# Edge advance by row nucleation and kink motion: margin comments

> Rows nucleate at rate $J$ per edge length, and their kinks run at speed $g$ in both directions. A long edge with row height $h$ advances at $v=h\sqrt{2Jg}$. An edge of length $L$ much shorter than $\sqrt{g/J}$ advances at $v=hJL$.

The comments below take this result phrase by phrase, for the molybdenum zigzag edge of a MoS₂ monolayer.

## Comments on the terms

**"Row height $h$".** A row is one line of MoS₂ formula units parallel to the edge. In the triangular lattice with constant $a$, neighbouring lines along the zigzag direction lie $h=\sqrt3\,a/2$ apart. The compiled value for the 2H crystal is $a=$ 3.16 Å (arXiv:1605.07067). Taking it over for the monolayer is a premise, and it gives $h=$ 0.274 nm.

**"Rate $J$ per edge length".** $J$ counts nuclei per length and per time. It is the same for each element of the edge, whether that element belongs to a finished row or to one that is still spreading. A nucleus has negligible width by premise, so it enters as a point that sends out two kinks.

**"Speed $g$ in both directions".** The monolayer has a mirror plane perpendicular to the zigzag edge, which exchanges left and right. If the substrate leaves this symmetry intact, both kinks of a row have the same speed. Kinks of the same direction then keep their distance, so a row never overtakes the row beneath it. Meetings occur between a right-moving and a left-moving kink that face each other across a gap. Both sides of that gap belong to the same row, so the meeting closes the gap and removes both kinks.

**"Advances at $v$".** $v$ is the long-time average of the edge's displacement per time, normal to the edge. A kink that passes a point moves the edge there by $h$. With $n_+$ and $n_-$ as the mean numbers of right-moving and left-moving kinks per length,

$$v=hg\,(n_++n_-).$$

**"$\sqrt{2Jg}$": where the 2 comes from.** Facing kinks approach each other at $2g$. If their positions are uncorrelated, which is a premise here and below, meetings occur at the rate $2g\,n_+n_-$ per length. Far from any end the densities are uniform. Nuclei create kinks in pairs and meetings remove them in pairs, so an edge that starts straight keeps $n_+=n_-=n$. In the steady state

$$J=2gn^2,\qquad n=\sqrt{\frac{J}{2g}},\qquad v=2hgn=h\sqrt{2Jg}.$$

**"A long edge": long compared with what?** A right-moving kink meets left-moving ones at the rate $2gn$. Its mean life is $1/(2gn)$, and its mean run is

$$\lambda=\frac{g}{2gn}=\frac{1}{2n}=\sqrt{\frac{g}{2J}}.$$

The derivation of the long-edge law thus presumes $L\gg\lambda$. This is the same condition as $L\gg\sqrt{g/J}$ up to a factor $\sqrt2$.

## Wrong attempt: the answer in this section is false

*Task.* A newly nucleated triangular domain has molybdenum zigzag edges of length $L=$ 100 nm. The model assumes $J=$ 0.01 nm⁻¹ s⁻¹ and $g=$ 10000 nm/s. Kinks vanish at the corners, and the corners send out none. How fast does an edge advance?

*Attempt (wrong).*

1. Nuclei supply kinks of each direction at the rate $J$ per length.
2. Meetings remove them at the rate $2g\,n_+n_-$ per length.
3. In the steady state supply and removal balance at each point, so $J=2g\,n_+n_-$.
4. With $n_+=n_-$ this gives $v=h\sqrt{2Jg}$.
5. The edge advances at 3.87 nm/s. **This value is wrong.**

## The symptom

**Count the rows.** Call each connected piece of a row a segment. A nucleus starts one segment, and a meeting joins two segments into one. A finished row is a single segment that reaches from corner to corner. If $M$ is the number of meetings per time on the whole edge, the rows finished per time are

$$\frac{v}{h}=JL-M .$$

Since $M\ge0$,

$$v\le hJL .$$

This bound does not use the premise of uncorrelated kinks.

**Put the attempt to the count.** The attempted speed requires 14.1 finished rows per second. Nuclei arrive at $JL=$ 1 per second. The attempt finishes more rows than were ever started.

**A second sign.** The attempt gives each kink a mean run of $\lambda=$ 707 nm before it meets another. The whole edge is 100 nm long, so a kink reaches a corner before it can run that far.

## The faulty line

Line 3 is at fault. A steady state requires that the number of kinks in each small interval stay constant, and kinks also enter and leave that interval by running. For right-moving kinks the full balance is

$$\frac{\partial n_+}{\partial t}=J-2g\,n_+n_--g\,\frac{\partial n_+}{\partial x}.$$

Setting the left side to zero leaves $J=2g\,n_+n_-+g\,\partial n_+/\partial x$. Line 3 drops the last term. That step is right where $n_+$ is uniform, but on the finite edge $n_+$ is zero at the left corner, where no right-moving kink enters. At that corner line 3 would read $J=0$.

## The mended derivation

**Balance with ends.** Let the edge extend from $x=-L/2$ to $x=L/2$. In the steady state, with a prime for the derivative with respect to $x$,

$$g\,n_+'=J-2g\,n_+n_-,\qquad -g\,n_-'=J-2g\,n_+n_-,$$

$$n_+(-L/2)=0,\qquad n_-(L/2)=0 .$$

**The sum is uniform.** Subtracting the second equation from the first gives $n_+'+n_-'=0$. Hence $S=n_++n_-$ is the same at each point, and so is $v=hgS$. Each point of the edge thus advances at the same mean speed.

**The difference obeys one equation.** Let $D=n_+-n_-$. Adding the two equations and using $4n_+n_-=S^2-D^2$ gives

$$D'=\frac{2J}{g}-S^2+D^2=K^2+D^2,\qquad K^2=\frac{1}{\lambda^2}-S^2 .$$

The boundary conditions become $D(-L/2)=-S$ and $D(L/2)=S$.

**Why $K^2$ is positive.** $D$ has to pass from $-S$ to $S$, and so it crosses zero upwards. At $D=0$ the slope is $K^2$. A negative value forbids the upward crossing. For $K^2=0$ a solution that touches zero stays zero. Hence $K^2>0$.

**Solution.** The equation integrates to a tangent, and the opposite boundary values centre it at $x=0$:

$$D=K\tan(Kx),\qquad K\tan\frac{KL}{2}=S .$$

$D$ is finite along the whole edge, so $\theta=KL/2$ lies between 0 and $\pi/2$. With $S=K\tan\theta$, the definition of $K$ gives $K^2(1+\tan^2\theta)=1/\lambda^2$, that is, $K=\cos\theta/\lambda$ and $S=\sin\theta/\lambda$. Therefore

$$\boxed{\;v=h\sqrt{2Jg}\,\sin\theta,\qquad \frac{\theta}{\cos\theta}=\frac{L}{2\lambda}=L\sqrt{\frac{J}{2g}}\;}$$

The left side of the second relation rises from zero without bound as $\theta$ goes from 0 to $\pi/2$. Each length thus has one $\theta$, and $v$ rises with $L$.

**The long limit.** For $L\gg\lambda$, $\theta$ tends to $\pi/2$ and $\sin\theta$ to 1. This returns $v=h\sqrt{2Jg}$.

**The short limit.** Dividing the boxed speed by $hJL$ and eliminating $L$ gives

$$\frac{v}{hJL}=\frac{\sin\theta\cos\theta}{\theta}=\frac{\sin2\theta}{2\theta}.$$

For $L\ll\lambda$, $\theta$ tends to zero and the ratio to 1. This is the short-edge law $v=hJL$. The kink speed has dropped out because each nucleus finishes its row before another one interferes.

**The first correction, obtained twice.** For small $\theta$ the ratio is $1-\tfrac23\theta^2$, and $\theta^2$ is $JL^2/(2g)$ to leading order. Hence

$$v\approx hJL\left(1-\frac{JL^2}{3g}\right).$$

The row count gives the same term. When meetings are rare, $n_+=J(x+L/2)/g$ and $n_-=J(L/2-x)/g$, so

$$M\approx\int_{-L/2}^{L/2}2g\,n_+n_-\,dx=\frac{2J^2}{g}\int_{-L/2}^{L/2}\left(\frac{L^2}{4}-x^2\right)dx=\frac{J^2L^3}{3g}.$$

Inserting this into $v=h(JL-M)$ reproduces the correction.

**Where the two laws cross.** The expressions $hJL$ and $h\sqrt{2Jg}$ are equal at $L=\sqrt{2g/J}=2\lambda$, which is 1410 nm in the model. There $\theta=\cos\theta$, and the edge advances at 0.674 times the speed that both laws give. Below this length the long-edge law breaks the bound $v\le hJL$.

The speed with ends stays below both laws at every length, and it falls short of the lower one by the largest factor where they cross, at $L=2\lambda$. The curves give $v$ against $L$ on logarithmic axes, with $J=$ 0.01 nm⁻¹ s⁻¹, $g=$ 10000 nm/s and $h=$ 0.274 nm held fixed.

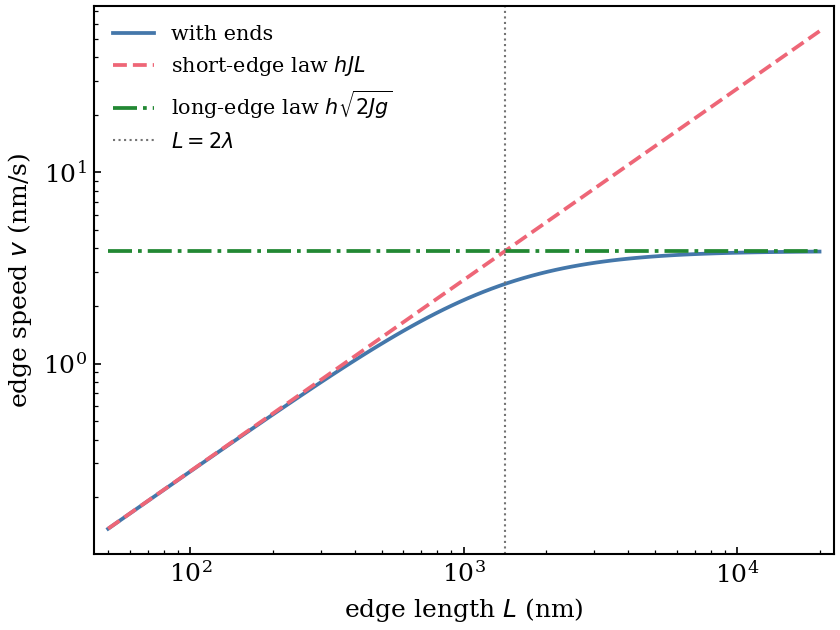

## Size of the error

**Speed of the small edge.** For $L=$ 100 nm the mended result is $v=$ 0.273 nm/s. The short-edge law gives 0.274 nm/s, which is too high by a fraction 0.0033. The attempt's 3.87 nm/s is too high by a factor of 14.2. These speeds belong to the model, since $J$ and $g$ are assumed.

**What the edge does meanwhile.** A nucleus's kinks are gone after at most $L/g$, and nuclei arrive at the rate $JL$. Kinks are thus present for at most a fraction $JL^2/g=$ 0.010 of the time. For the rest the edge is straight and waits for a nucleus. Faster kinks cannot shorten that wait, although the long-edge law promises a gain proportional to $\sqrt g$.

**The same error at other lengths.** With $J$ and $g$ unchanged, the speeds in nm/s are:

| $L$ (nm) | $hJL$ | $h\sqrt{2Jg}$ | with ends | long-edge law divided by result with ends |
|---:|---:|---:|---:|---:|
| 100 | 0.274 | 3.87 | 0.273 | 14.2 |
| 1000 | 2.74 | 3.87 | 2.15 | 1.80 |
| 10000 | 27.4 | 3.87 | 3.80 | 1.02 |

The last column falls towards 1 as the edge grows. In the last line the short-edge law has become the poorer of the two.

## From edge speed to domain size

**Geometry.** Let the domain be an equilateral triangle bounded by three equivalent molybdenum zigzag edges. The distance from its centre to an edge is $L/(2\sqrt3)$. If each edge moves outwards at $v$,

$$\frac{dL}{dt}=2\sqrt3\,v(L).$$

Two premises enter: $L$ follows its mean rate, and $v(L)$ is the steady value for the current length. The second requires that $L$ change little while a kink crosses the edge. During the crossing time $L/g$ the length grows by the fraction $2\sqrt3\,v/g$. Since $v$ rises with $L$, this fraction is largest at the end of the growth considered here, at $L=$ 1000 nm, where it is 7.4 × 10⁻⁴.

**Early growth.** While $L\ll\lambda$, $v=hJL$ and

$$L(t)=L(0)\,e^{2\sqrt3\,hJt}.$$

The side doubles in $\ln2/(2\sqrt3\,hJ)=$ 73.1 s. The long-edge law would instead make $L$ grow linearly, and would double a side of 100 nm in 7.46 s.

**Growth across both regimes.** With $L=2\lambda\,\theta/\cos\theta$ and the boxed speed, the time between two sizes is

$$t=\int\frac{dL}{2\sqrt3\,v}=\frac{1}{2\sqrt3\,hJ}\int_{\theta_0}^{\theta_1}\frac{1}{\sin\theta}\,\frac{d}{d\theta}\!\left(\frac{\theta}{\cos\theta}\right)d\theta .$$

The derivative is $(\cos\theta+\theta\sin\theta)/\cos^2\theta$. The integrand is therefore $1/(\sin\theta\cos\theta)+\theta/\cos^2\theta$, and

$$t=\frac{1}{2\sqrt3\,hJ}\Big[\ln\sin\theta+\theta\tan\theta\Big]_{\theta_0}^{\theta_1}.$$

From 100 nm to 1000 nm this takes 259 s. The long-edge law gives 67.1 s, too short by a factor of 3.85. This factor is smaller than the initial speed error because the edges approach the long-edge speed as they lengthen.

**The check to write beside the formula.** Before using $h\sqrt{2Jg}$, compare $\sqrt{2Jg}$ with $JL$. If the first is larger, the formula asks for more rows than there are nuclei, and the ends of the edge have to enter the balance.